# A strip of film in the path of a retreating edge

When a thin solid film is annealed below its melting point, its edge can draw back by diffusion of atoms along the free surface. Consider what happens at one fixed place ahead of the edge: the narrow strip of film at $x=100$.

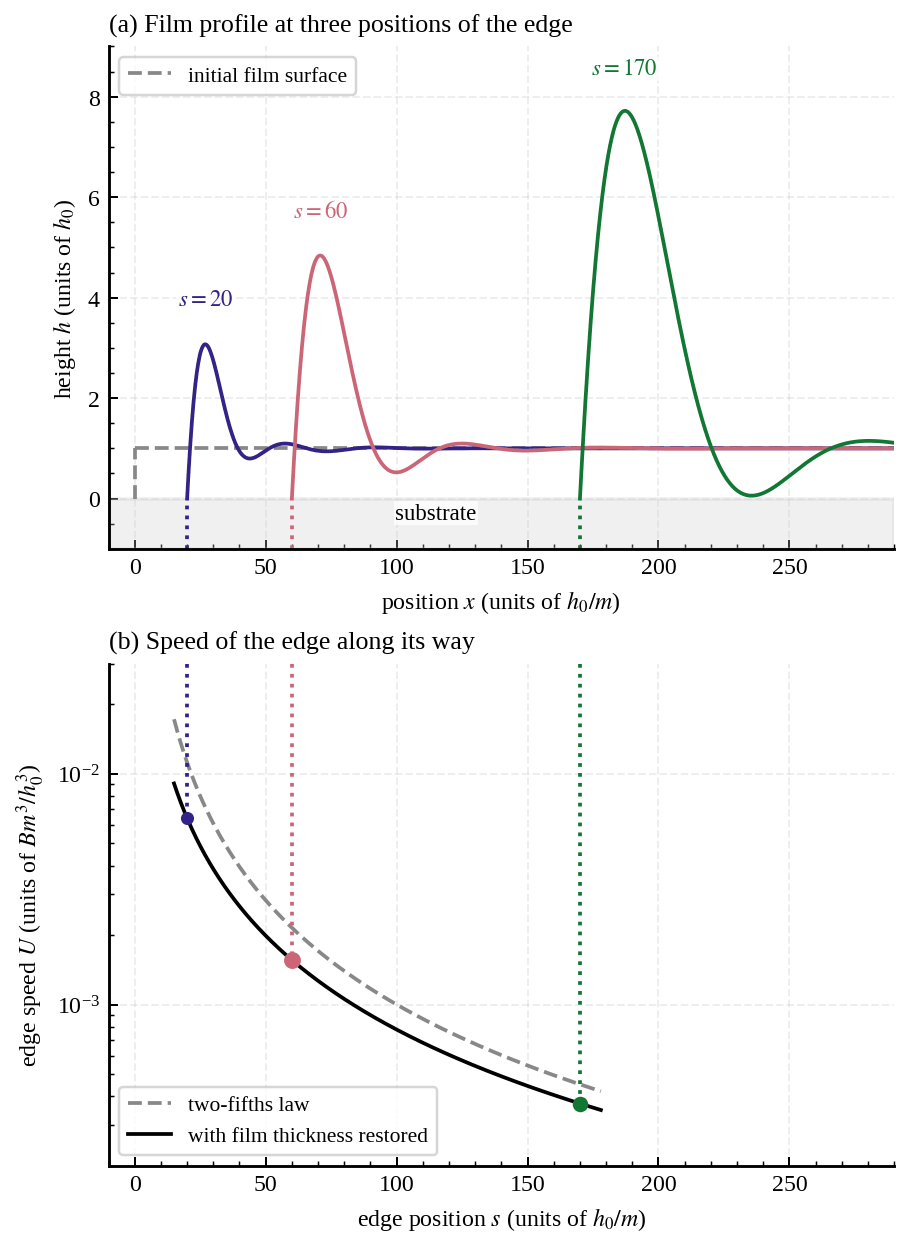

The profiles describe an isotropic film of initial thickness $h_0$ with a straight edge and a small contact slope $m$. They come from a calculation carried to first order beyond the limit in which the rim dwarfs the film. Lengths along the substrate are in units of $h_0/m$, heights in units of $h_0$.

With the edge at $s=20$, our strip is practically undisturbed. Now follow the vertical line $x=100$ to the salmon curve. The edge is still 40 units away, yet the strip has lost a good part of its height. Read off how much remains: this is close to the lowest point of the valley. The strip is thinned before it is buried.

The flux shows why. Surface atoms move towards larger concave curvature, so at small slope the volume flux is $Q=Bh_{xxx}$, positive towards $+x$, where $B$ collects the surface energy and diffusivity. For a profile carried along at the edge speed $U$, conservation gives, ahead of the rim,

$$Q\simeq U(h-h_0).$$

The flux therefore changes sign close to where the salmon curve descends through the initial height, near $x=90$. This concave foot of the rim draws material from both sides: from the crest behind it and from the film in front. The valley is the excavation on the forward side.

Nor can the profile avoid such undulations. Combining the two expressions for $Q$ gives $Bh_{xxx}=U(h-h_0)$. Disturbances proportional to $e^{\lambda k(x-s)}$, with $k=(U/B)^{1/3}$, require $\lambda^3=1$. The real root grows into the film; the two decaying roots are complex, so the rim joins the flat film through a damped oscillation.

As the edge advances further, the foot reaches our strip and fills it in. The crest follows when $s$ is a little under 90, higher than the salmon peak and lower than the green one. Finally the contact line arrives and leaves bare substrate. The solid curve in panel (b) sets the pace: between $s=60$ and $s=100$ the speed falls from about $1.6\times10^{-3}$ to $0.8\times10^{-3}$. Those 40 units of travel must therefore take between $2.5\times10^4$ and $5\times10^4$ time units of $h_0^4/(Bm^4)$. The growing rim has gentler curvature gradients, and the edge slows.

A strip farther out meets a larger rim, and with it a deeper valley. The rim's length scale is $1/k$, which grows as $\sqrt{s}$ apart from a nearly constant correction for the film thickness. The valley depth should then follow a straight line in $\sqrt{s}$. Measured down from the initial surface, it is about 0.20 on the blue curve and 0.94 on the green one, so the slope is

$$\frac{0.94-0.20}{\sqrt{170}-\sqrt{20}}\simeq0.086.$$

The salmon valley, not used in this slope, tests the line: interpolate to $\sqrt{60}$ and compare with the height you read at $x=100$.

Extending the line to a depth of 1, where the valley floor meets the substrate, gives

$$\sqrt{s}\simeq\sqrt{170}+\frac{0.06}{0.086}\simeq13.7,$$

or $s$ near 190. Direct numerical solution of the small-slope evolution equation puts the contact at $s=178$, so the extrapolation is some 6% late.

What becomes of a strip thus depends on where it lies when the valley floor reaches the substrate. Ours, at $x=100$, is by then far behind the edge: it has been thinned, refilled, built into the crest and uncovered. A strip under the valley floor is never refilled by this rim, and the film parts there. The strips between the contact line and the valley floor are still covered at that moment, and the material over them is left behind as a separate ridge. On the far side of the gap a new edge begins its own retreat.